\section*{Marginal notes on the relaxation line of a (001) layer}

\paragraph{On ``the layer peak moves along a line''.}
Let a cubic layer of fixed composition grow on a (001) cubic substrate. Its unstrained lattice parameter at the measuring temperature is $a_0$. In the layer the cell is tetragonal, with edges
\begin{equation}
a_\parallel=a_0(1+s),\qquad a_\perp=a_0(1+t),
\label{eq:cell}
\end{equation}
so $s$ and $t$ are strains referred to the relaxed layer, not to the substrate. Positive $s$ is in-plane tension. The scattering vector has length $2\pi/d$ for planes of spacing $d$. The map has $q_z$ along $[001]$ and $q_x$ along the in-plane part of the reflection, which for 224 is $[110]$. Both axes carry the same scale. The peak is identified with the reciprocal-lattice point, without refraction shift and without tilt of the layer.

Write $(Q_x,Q_z)$ for the relaxed position, $(q_x,q_z)$ for the position at strain $s\neq0$, and
\begin{equation}
D=\frac{2C_{12}}{C_{11}}
\label{eq:D}
\end{equation}
with the stiffnesses of the layer. For a reflection with $q_x$ and $q_z$ both different from zero the claim is
\begin{equation}
\frac{q_z-Q_z}{q_x-Q_x}=-\frac{2C_{12}}{C_{11}}\,\frac{q_z}{q_x}.
\label{eq:result}
\end{equation}
The left side is the slope of the chord from the relaxed point to the strained point. The ratio on the right is taken at the strained point. As $s\to0$ the chord becomes the tangent at the relaxed point, with slope $-DQ_z/Q_x$. This is the slope of the relaxation line to leading order in strain.

\paragraph{On ``biaxial'', when the map runs along $[110]$.}
The stiffnesses refer to the cube axes 1, 2, 3, while $q_x$ for 224 lies halfway between axes 1 and 2. No rotation of the stiffness tensor is needed. The in-plane strain is $s$ times the two-dimensional unit matrix, so for any in-plane unit vector $n$ the strain along $n$ is $n\cdot(s\,n)=s$. Lengths along $[110]$ and $[100]$ therefore change by the same factor $1+s$.

\subsection*{First derivation: zero normal stress and plane spacings}

\paragraph{On ``the surface is free, hence $\sigma_{33}=0$ in the layer''.}
The free surface gives $\sigma_{33}=0$ at the surface. The interior needs mechanical equilibrium along axis 3,
\begin{equation}
\frac{\partial\sigma_{13}}{\partial x_1}+\frac{\partial\sigma_{23}}{\partial x_2}+\frac{\partial\sigma_{33}}{\partial x_3}=0 .
\end{equation}
In a laterally uniform layer the first two terms vanish. Then $\sigma_{33}$ does not depend on depth, and its surface value holds throughout. Hooke's law for a cubic crystal now gives
\begin{equation}
0=\sigma_{33}=C_{12}s+C_{12}s+C_{11}t
\quad\Longrightarrow\quad t=-Ds .
\label{eq:t}
\end{equation}
The factor 2 in $D$ counts the two strained in-plane axes.

\paragraph{On ``insert this into the Bragg condition''.}
For 224 the tetragonal cell has
\begin{equation}
q_x=\frac{2\pi}{a_\parallel}\sqrt{2^2+2^2}=\frac{Q_x}{1+s},\qquad
q_z=\frac{2\pi}{a_\perp}\,4=\frac{Q_z}{1+t}.
\label{eq:q}
\end{equation}
The right-hand forms hold for other indices too, since the indices enter through $Q_x$ and $Q_z$. Solve each for its strain,
\begin{equation}
s=\frac{Q_x}{q_x}-1,\qquad t=\frac{Q_z}{q_z}-1,
\end{equation}
and put both into $t=-Ds$:
\begin{equation}
\frac{Q_z}{q_z}-1=-D\left(\frac{Q_x}{q_x}-1\right).
\label{eq:locus}
\end{equation}
Multiplication by $q_z$ turns this into
\begin{equation}
Q_z-q_z=-D\,\frac{q_z}{q_x}\,(Q_x-q_x),
\end{equation}
and division by $Q_x-q_x$ gives \eqref{eq:result}.

\subsection*{Second derivation: least elastic energy and invariant phase}

\paragraph{On ``the layer is free to relax along the normal''.}
Stress is not used here. Let $\varepsilon_{ij}$ be the tensor strains and $\gamma_{ij}=2\varepsilon_{ij}$ the shear angles. The elastic energy per volume of a cubic crystal is
\begin{equation}
\begin{aligned}
U={}&\tfrac12C_{11}(\varepsilon_{11}^2+\varepsilon_{22}^2+\varepsilon_{33}^2)
+C_{12}(\varepsilon_{11}\varepsilon_{22}+\varepsilon_{22}\varepsilon_{33}+\varepsilon_{33}\varepsilon_{11})\\
&+\tfrac12C_{44}(\gamma_{12}^2+\gamma_{13}^2+\gamma_{23}^2).
\end{aligned}
\end{equation}
The bond to the substrate, with whatever dislocations it contains, prescribes $\varepsilon_{11}=\varepsilon_{22}=s$ and $\gamma_{12}=0$. The remaining components adjust until $U$ is least:
\begin{equation}
U=C_{11}\left(s^2+\tfrac12t^2\right)+C_{12}(s^2+2st)+\tfrac12C_{44}(\gamma_{13}^2+\gamma_{23}^2).
\end{equation}
With $C_{44}>0$ the shears vanish. The condition $\partial U/\partial t=C_{11}t+2C_{12}s=0$ gives $t=-Ds$, and $\partial^2U/\partial t^2=C_{11}>0$ makes it a minimum.

\paragraph{On ``reciprocal space shrinks where real space expands''.}
Let $r$ be a lattice vector of the relaxed layer. The strained lattice has the corresponding vector $(1+\varepsilon)r$, with the symmetric matrix $\varepsilon=\mathrm{diag}(s,s,t)$. A reflection keeps its indices under strain, so the phase between corresponding lattice points keeps its value:
\begin{equation}
q\cdot(1+\varepsilon)r=Q\cdot r .
\end{equation}
This holds for three independent vectors $r$, hence $(1+\varepsilon)q=Q$, or
\begin{equation}
Q-q=\varepsilon q .
\label{eq:shift}
\end{equation}
The step from the strained to the relaxed point is thus the strain matrix applied to the strained scattering vector. Its map components are $s\,q_x$ and $t\,q_z$. Their quotient is
\begin{equation}
\frac{Q_z-q_z}{Q_x-q_x}=\frac{t\,q_z}{s\,q_x}=-D\,\frac{q_z}{q_x},
\end{equation}
which is \eqref{eq:result} again. No plane spacing was computed and no variable eliminated.

\subsection*{What each route assumes}

\paragraph{The first route} takes Hooke's law with cubic stiffnesses, a traction-free surface, mechanical equilibrium and lateral uniformity. Its geometry is the spacing formula of a tetragonal cell with edges along the cube axes.

\paragraph{The second route} takes a quadratic elastic energy with $C_{11}>0$ and $C_{44}>0$, in-plane strains fixed by the substrate, and no external load that does work. Its geometry is a linear map between two lattices, without rotation. The map acts on the unit cell. It therefore does not require the layer and the substrate to match plane by plane at the interface.

\paragraph{Both routes} take one composition, equal strain along the two in-plane cube axes, no in-plane shear, and a peak at the reciprocal-lattice point of the mean layer lattice. The local strain fields of dislocations are replaced by their mean. Both also use a linear relation between $t$ and $s$ at every strain considered.

\subsection*{Notes on the use of the line}

\paragraph{On ``line''.}
Equation \eqref{eq:locus} is linear in $1/q_x$ and $1/q_z$, so the locus in the map is a curve. Differentiation gives its tangent,
\begin{equation}
\frac{dq_z}{dq_x}=-D\,\frac{Q_x}{Q_z}\left(\frac{q_z}{q_x}\right)^2 .
\label{eq:tangent}
\end{equation}
Since $q_z/q_x=(Q_z/Q_x)(1+s)/(1-Ds)$, the chord and the tangent compare with the slope at the relaxed point as follows:
\begin{equation}
\frac{\text{chord}}{-DQ_z/Q_x}=\frac{1+s}{1-Ds},\qquad
\frac{\text{tangent}}{-DQ_z/Q_x}=\left(\frac{1+s}{1-Ds}\right)^2 .
\label{eq:factors}
\end{equation}
To first order in $s$ these factors are $1+(1+D)s$ and $1+2(1+D)s$. The three slopes agree to leading order and separate at the next.

\paragraph{On how far the next order can be trusted.}
Suppose the elastic response has a quadratic term, $t=-Ds+bs^2$. Equation \eqref{eq:shift} does not depend on elasticity and gives the chord slope $(-D+bs)\,q_z/q_x$. Relative to $-DQ_z/Q_x$ this is
\begin{equation}
1+\left(1+D-\frac{b}{D}\right)s+O(s^2).
\end{equation}
The elastic correction $-bs/D$ has the same order in $s$ as the difference between chord and tangent. Equation \eqref{eq:result} at finite strain is therefore a statement about the linear law $t=-Ds$, while the leading-order slope is independent of $b$.

\paragraph{On ``joining the fully strained and fully relaxed positions''.}
The two positions bound the segment for a layer that relaxes its misfit strain. They do not bound the line. Let $a_S$ be the substrate parameter, $f=(a_S-a_0)/a_0$ the misfit, and
\begin{equation}
\rho=\frac{a_\parallel-a_S}{a_0-a_S}=1-\frac{s}{f}
\end{equation}
the degree of relaxation. A layer with $f<0$ starts in compression at $\rho=0$ and is strain-free at $\rho=1$. If it is then put under tension, $s>0$ and $\rho>1$: the peak lies on the continuation of the locus beyond the relaxed point, at smaller $q_x$ and larger $q_z$.

The fraction of the $q_x$ interval covered differs slightly in form from $\rho$. With $q_S=Q_x/(1+f)$ for the fully strained layer,
\begin{equation}
\frac{q_x-q_S}{Q_x-q_S}=\frac{\rho}{1+s}.
\end{equation}

\paragraph{On Ge on Si after cooling.}
Let a Ge layer be strain-free at an elevated temperature and cool by $\Delta T$ to the measuring temperature. Let the dislocation content stay fixed, and let a thick, unbent Si substrate set the in-plane contraction. With constant expansion coefficients $\alpha=d\ln a/dT$, the layer edge $a_\parallel$ shrinks by $e^{-\alpha_{\rm Si}\Delta T}$ and the relaxed parameter by $e^{-\alpha_{\rm Ge}\Delta T}$. Hence
\begin{equation}
1+s=e^{(\alpha_{\rm Ge}-\alpha_{\rm Si})\Delta T}.
\label{eq:thermal}
\end{equation}
Compiled values at 293 K are $\alpha_{\rm Ge}=$ 5.7 ppm/K and $\alpha_{\rm Si}=$ 2.6 ppm/K (Kaye and Laby Online). The model holds them constant over a cooling of 600 K and obtains a tensile strain $s=$ 0.186\,\%.

The compiled stiffnesses of Ge are $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (R{\aa}sander 2015), so $D=$ 0.744 and $t=$ −0.139\,\%. For the fully strained end of the line the model uses an assumed misfit $f=$ −0.04. The scaled coordinates $\kappa=a_0q/2\pi$ remove the lattice parameter from the map. For 224 the relaxed point is $(2\sqrt2,\,4)$.

\begin{center}
\begin{tabular}{lcccc}
State & $\kappa_x$ & $\kappa_z$ & chord slope & tangent slope\\
\hline
fully strained, $s=f$ & 2.9463 & 3.8844 & −0.9811 & −0.9147\\
relaxed, $s=0$ & 2.8284 & 4.0000 & −1.052 & −1.052\\
cooled, $s>0$ & 2.8232 & 4.0055 & −1.056 & −1.059
\end{tabular}
\end{center}

In the relaxed row the chord slope is the limit $s\to0$. The chord factor in \eqref{eq:factors} is 0.9322 at the fully strained end and 1.0033 for the cooled layer. The degree of relaxation of the cooled layer is $\rho=$ 1.047, above 1 as its tensile strain requires.

The plot below shows the 224 locus \eqref{eq:locus} in the scaled coordinates for fixed $D=$ 0.744, its tangent at the relaxed point, and the three states of the table, with $f=$ −0.04 and a cooling of 600 K. Towards the fully strained end the locus bends away above the tangent. The cooled layer lies on the continuation of the locus just beyond the relaxed point, where the two curves nearly coincide.

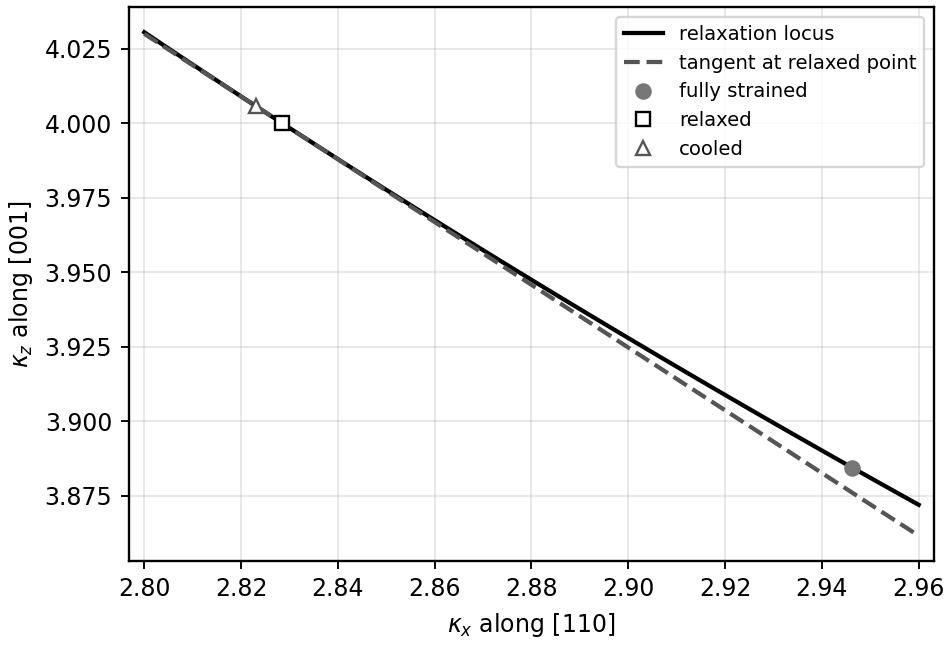

\paragraph{On the temperature of the relaxed point.}
During cooling $a_0$ itself changes, and $(Q_x,Q_z)$ moves along the ray from the origin. The line for a map taken at the measuring temperature starts from the relaxed point at that temperature. Equation \eqref{eq:thermal} already refers $s$ to this point, so the contraction of free Ge must not be added again.

\paragraph{On ``$C_{11}$ and $C_{12}$''.}
They belong to the layer, because the layer's normal stress vanishes and the layer's energy is minimised. The substrate enters through $a_\parallel$. The compiled Si stiffnesses $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) would give $D=$ 0.772. Their use for the Ge layer would multiply the leading-order slope by 1.037.

\paragraph{On the angle between the line and the scattering vector.}
From \eqref{eq:q} with $t=-Ds$, the length of $q$ changes at $s=0$ as
\begin{equation}
\frac{d\ln|q|}{ds}=\frac{DQ_z^2-Q_x^2}{Q_x^2+Q_z^2}
=\frac{2D-1}{3}\quad\text{for 224}.
\end{equation}
The line is perpendicular to $Q$ when $D=Q_x^2/Q_z^2$, which for 224 means $D=1/2$. Ge has a larger $D$, so in-plane tension lengthens $q$ and reduces the 224 spacing. In the cooled model layer the relative change of this spacing is −0.0307\,\%. A cubic lattice parameter computed from this one spacing lies below $a_0$, although $a_\parallel$ lies above it.

\paragraph{On ``fixed composition'', and on reading $a_0$ from one peak.}
A change of $a_0$ scales $Q_x$ and $Q_z$ together, so relaxed points of different $a_0$ lie on one ray through the origin. For 224 this ray has slope $+\sqrt2$, whereas the relaxation line has negative slope for $D>0$. The two directions are independent, and one asymmetric peak fixes both $a_0$ and $s$ once $D$ is known. Equation \eqref{eq:cell} with $t=-Ds$ gives $a_\perp+Da_\parallel=a_0(1+D)$, hence
\begin{equation}
a_0=\frac{a_\perp+D\,a_\parallel}{1+D},\qquad
a_\parallel=\frac{4\sqrt2\,\pi}{q_x},\qquad a_\perp=\frac{8\pi}{q_z}\quad\text{for 224}.
\end{equation}
Taking $a_\parallel$ for $a_0$ gives a relative error $s$, and taking $a_\perp$ gives $-Ds$. In the weighted mean these errors cancel. If $D$ varies with composition, the value used must belong to the composition that the resulting $a_0$ implies.